## Why does a nanowire's growth rate contain a tanh(L/d)/R term?

> I am modelling gallium phosphide nanowires in a CVD reactor at low temperature, 700 K. Each wire has a catalyst droplet on top. Gallium reaches the droplet directly, but it also lands on the sidewall and diffuses up to the droplet. My notes give
>
> $$\frac{dL}{dt}=V\left[J_t+\frac{2J_s d}{R}\tanh\frac{L}{d}\right].$$
>
> Where does this come from, step by step? Why does the second term go as $1/R$, and why does it stop growing when the wire is long? What rate does it give for a wire of radius 20 nm and length 500 nm?

## Answer

The second term is a diffusion current divided by the area of the growing top. The current enters through the circumference $2\pi R$ and feeds the area $\pi R^2$, which gives $2/R$. The hyperbolic tangent comes from the competition between reaching the tip and desorbing on the way.

### Premises and conventions

The wire is an upright circular cylinder of constant radius $R$ and length $L(t)$. The coordinate $z$ runs from the base, $z=0$, to the tip, $z=L$.

1. **Growth is counted in gallium.** Each Ga atom that enters the droplet crystallises below it with one P atom, and the phosphorus supply does not limit this. The droplet's Ga content stays constant. $V$ is the crystal volume per GaP pair.
2. **Direct flux.** $J_t$ is the number of Ga atoms delivered directly to the droplet, per unit time and per unit area of the cross-section $\pi R^2$. It is the net value, after any loss from the droplet, and $J_t>0$.
3. **Sidewall flux.** Precursor reactions release $J_s$ Ga adatoms per unit time and per unit sidewall area, uniformly over the sidewall.
4. **Adatom motion.** The adatoms are dilute and diffuse with a constant coefficient $D$. Each desorbs with probability $1/\tau$ per unit time. None is built into the sidewall, so $R$ stays constant.
5. **Tip.** The droplet is a perfect sink: the adatom density vanishes at $z=L$.
6. **Base.** No adatoms cross between sidewall and substrate.

The fluxes, $D$ and $\tau$ are constant in time. The diffusion length is defined as

$$d=\sqrt{D\tau}. \tag{1}$$

### Step 1: balance on the sidewall

Let $n(z,t)$ be the number of adatoms per unit sidewall area. Supply and boundary conditions are the same all around the wire, so $n$ does not depend on the azimuth.

Consider the ring between $z$ and $z+dz$, of area $2\pi R\,dz$. By Fick's law the upward flux per unit length of circumference is $-D\,\partial n/\partial z$. The ring gains $2\pi R\,dz\,J_s$ adatoms per unit time from the gas and loses $2\pi R\,dz\,n/\tau$ by desorption. Diffusion contributes the inflow at $z$ minus the outflow at $z+dz$, which is $2\pi R\,dz\,D\,\partial^2 n/\partial z^2$. Dividing by the ring's area gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{n}{\tau}+J_s. \tag{2}$$

The radius has cancelled: for the same $J_s$, $D$ and $\tau$, the steady density profile is the same on thick and thin wires of equal length.

Premises 5 and 6 supply the boundary conditions

$$n(L,t)=0,\qquad \left.\frac{\partial n}{\partial z}\right|_{z=0}=0. \tag{3}$$

### Step 2: steady profile at a given length

First hold $L$ fixed and set $\partial n/\partial t=0$. Step 5 bounds the error that this makes on a growing wire. Dividing equation (2) by $D$ and using $D\tau=d^2$ gives

$$\frac{d^2n}{dz^2}-\frac{n}{d^2}=-\frac{J_s}{D}.$$

A constant solution is $n=J_s d^2/D=J_s\tau$. The homogeneous equation has the solutions $\cosh(z/d)$ and $\sinh(z/d)$, so

$$n(z)=J_s\tau+A\cosh\frac{z}{d}+B\sinh\frac{z}{d}.$$

The slope at the base is $B/d$, so the base condition requires $B=0$. The tip condition then requires $A=-J_s\tau/\cosh(L/d)$. Hence

$$n_q(z;L)=J_s\tau\left[1-\frac{\cosh(z/d)}{\cosh(L/d)}\right]. \tag{4}$$

The two conditions fix both constants, so this is the one steady solution. It lies between 0 and $J_s\tau$, because $\cosh(z/d)$ is positive and does not exceed $\cosh(L/d)$ on the wire.

### Step 3: current into the droplet

Let $q$ be the number of adatoms entering the droplet per unit time and per unit length of its circumference. From equation (4),

$$\frac{dn_q}{dz}=-\frac{J_s\tau}{d}\,\frac{\sinh(z/d)}{\cosh(L/d)},$$

and therefore

$$q=-D\left.\frac{dn_q}{dz}\right|_{z=L}=\frac{J_sD\tau}{d}\tanh\frac{L}{d}=J_s d\tanh\frac{L}{d}. \tag{5}$$

The advance of the tip adds nothing to this current. Relative to a tip moving at speed $\dot L$, the flux is $-D\,\partial n/\partial z-n\dot L$, and the second part vanishes because $n(L)=0$.

A count of all adatoms gives the same current without using the slope at the tip. In the steady state, whatever arrives and does not desorb must enter the droplet:

$$q=\int_0^L\left(J_s-\frac{n_q}{\tau}\right)dz
=J_s\int_0^L\frac{\cosh(z/d)}{\cosh(L/d)}\,dz
=J_s d\tanh\frac{L}{d}.$$

### Step 4: from current to elongation

The droplet receives $\pi R^2J_t$ atoms per unit time directly and $2\pi R\,q$ from the sidewall. By premise 1 each atom adds a volume $V$ of crystal. When the wire lengthens at the rate $dL/dt$, its volume grows at the rate $\pi R^2\,dL/dt$. Equating the two volume rates,

$$\pi R^2\frac{dL}{dt}=V\left[\pi R^2J_t+2\pi R\,J_s d\tanh\frac{L}{d}\right].$$

Division by $\pi R^2$ gives the law:

$$\boxed{\;\frac{dL}{dt}=V\left[J_t+\frac{2J_s d}{R}\tanh\frac{L}{d}\right]\;} \tag{6}$$

### Step 5: why a steady profile may be used on a growing wire

As $L$ grows, the profile (4) changes with time. Its derivative with respect to length is

$$\frac{\partial n_q}{\partial L}=\frac{J_s\tau}{d}\,\frac{\cosh(z/d)\sinh(L/d)}{\cosh^2(L/d)},$$

which lies between 0 and $J_s\tau/d$.

Let $n$ be the true solution of equations (2) and (3) on the growing wire, and let $w=n_q-n$. Start either from $L=0$, where there is no sidewall yet, or from a longer wire with the steady profile. Subtracting the equation for $n$ from that for $n_q$ gives

$$\frac{\partial w}{\partial t}-D\frac{\partial^2w}{\partial z^2}+\frac{w}{\tau}=g,\qquad g=\dot L\,\frac{\partial n_q}{\partial L},$$

with $w=0$ at the tip, zero slope at the base and $w=0$ at the start.

The comparison principle for diffusion equations states that, under the same boundary conditions, a larger source and a larger initial density give a larger solution. It is used three times:

- The source $J_s$ is positive, so $n\ge0$. The current into the tip is then not negative, and $\dot L>0$.
- It follows that $g\ge0$, so $w\ge0$. Both $n$ and $n_q$ vanish at the tip and $n\le n_q$, so the true current does not exceed $q$. Since $\tanh(L/d)<1$, the speed obeys $\dot L\le v_\infty$, where
$$v_\infty=V\left[J_t+\frac{2J_sd}{R}\right].$$
- Define $\varepsilon=v_\infty\tau/d$. Then $g\le\varepsilon J_s$. The function $\varepsilon n_q$ obeys the same equation as $w$ with the source $\varepsilon(J_s+g)$, which is at least $g$. Hence $w\le\varepsilon n_q$.

Since $0\le w\le\varepsilon n_q$ and both bounds vanish at the tip, the current carried by $w$ lies between 0 and $\varepsilon q$. The true sidewall current therefore lies between $(1-\varepsilon)q$ and $q$. Equation (6) holds to leading order when

$$\varepsilon=\frac{v_\infty\tau}{d}\ll1. \tag{7}$$

In words, it is enough that a tip moving at $v_\infty$ would advance by much less than a diffusion length during one adatom lifetime.

### What the law says about length and radius

**Short wire, $L\ll d$.** Here $\tanh(L/d)\to L/d$, and the sidewall term becomes $2VJ_sL/R$. This is the supply to the whole sidewall, $2\pi RLJ_s$, multiplied by $V/(\pi R^2)$. Nearly every adatom reaches the tip.

**Long wire, $L\gg d$.** Here $\tanh(L/d)\to1$, and the sidewall term saturates at $2VJ_sd/R$. The tip then collects as much as falls on a band of height $d$. Further length adds adatoms that desorb before they arrive.

**Any length.** The fraction of sidewall adatoms that reaches the tip is

$$\eta=\frac{q}{J_sL}=\frac{d}{L}\tanh\frac{L}{d}. \tag{8}$$

**Radius.** At fixed $L$, $J_t$, $J_s$ and $d$, the rate is a straight line in $1/R$. Its intercept is $VJ_t$ and its slope is $2VJ_sd\tanh(L/d)$. If the fluxes or $d$ themselves depend on $R$, the total rate need not follow that line.

### Where the low temperature enters

Let hopping and desorption be thermally activated, with barriers $E_m$ and $E_d$:

$$D=D_0e^{-E_m/k_BT},\qquad \tau=\tau_0e^{E_d/k_BT}.$$

Equation (1) then gives

$$d=\sqrt{D_0\tau_0}\,\exp\frac{E_d-E_m}{2k_BT}. \tag{9}$$

For $E_d>E_m$, cooling lengthens $d$: the adatom hops more slowly, but its lifetime grows by a larger factor. The effect on the current follows from

$$\frac{\partial}{\partial d}\left(d\tanh\frac{L}{d}\right)=\frac{\sinh x\cosh x-x}{\cosh^2x},\qquad x=\frac{L}{d}.$$

This is positive, because $\sinh x\cosh x=\tfrac12\sinh2x>x$ for $x>0$. At fixed fluxes, a lower temperature thus increases the sidewall contribution.

### Time needed to reach a length

Write $a=VJ_t$ and $b=2VJ_sd/R$, so that $dL/dt=a+b\tanh(L/d)$. Separating the variables, with $L=0$ at $t=0$, gives for $a\ne b$

$$t=\int_0^L\frac{dL'}{a+b\tanh(L'/d)}
=\frac{aL-b\,d\,\ln\!\left[\cosh\frac{L}{d}+\frac{b}{a}\sinh\frac{L}{d}\right]}{a^2-b^2}. \tag{10}$$

To verify this, differentiate the right-hand side with respect to $L$:

$$\frac{1}{a^2-b^2}\left[a-b\,\frac{a\sinh(L/d)+b\cosh(L/d)}{a\cosh(L/d)+b\sinh(L/d)}\right]
=\frac{\cosh(L/d)}{a\cosh(L/d)+b\sinh(L/d)}.$$

This equals the integrand at $L'=L$, and the expression for $t$ vanishes at $L=0$.

### Numbers for your wire

The radius, length and temperature are those in your question. The remaining inputs are assumed parameters of a model GaP wire, so the results belong to that model.

| Assumed quantity | Value |
|---|---|
| volume per GaP pair, $V$ | 0.04 nm³ |
| direct flux, $J_t$ | 10 nm⁻² s⁻¹ |
| sidewall flux, $J_s$ | 0.5 nm⁻² s⁻¹ |
| diffusion prefactor, $D_0$ | 0.004 cm² s⁻¹ |
| lifetime prefactor, $\tau_0$ | 10⁻¹³ s |
| hopping barrier, $E_m$ | 0.6 eV |
| desorption barrier, $E_d$ | 1.6 eV |
| density of sidewall sites | 5 nm⁻² |

**Diffusion length.** At 700 K the activated forms give $D$ = 1.92 × 10⁻⁷ cm² s⁻¹ and $\tau$ = 0.0331 s. Equation (1) then gives $d$ = 796 nm. At 800 K the same barriers would give the smaller value 282 nm.

**Elongation rate.** The direct part is $VJ_t$ = 0.400 nm/s. With $\tanh(L/d)$ = 0.557, the sidewall part is 0.886 nm/s. Their sum is

$dL/dt$ = **1.29 nm/s**.

The sidewall supplies the larger part. By equation (8), a fraction 0.886 of the adatoms landing on it reaches the droplet. For $L\gg d$ the rate would approach $v_\infty$ = 1.99 nm/s.

The elongation rate climbs almost linearly while the wire is short, bends over around $L=d$ and levels off towards $v_\infty$. Equation (6) is plotted against length for $R$ = 20 nm at 700 K, with the fluxes and barriers of the table held fixed. The kinked line joins the short-wire and long-wire limits, which meet at $L=d$.

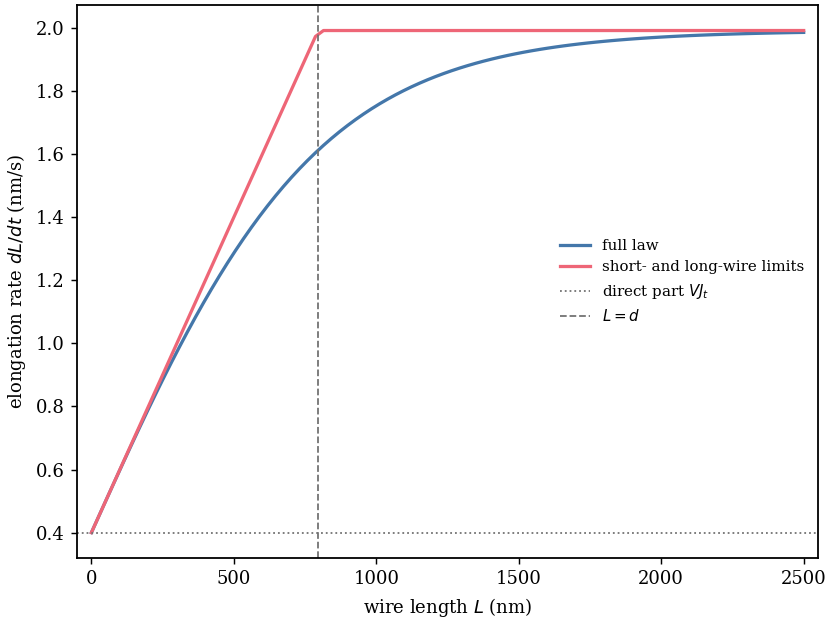

**Growth time.** Equation (10) gives 638 s for growth from zero length to 500 nm.

**Check of the premises.** The adatom density stays below $J_s\tau$, which is a fraction 0.00331 of the assumed site density, so the adatoms are dilute. Equation (7) gives $\varepsilon$ = 8.28 × 10⁻⁵. By the bound in step 5, using the steady profile overestimates the sidewall current by at most this fraction of $q$.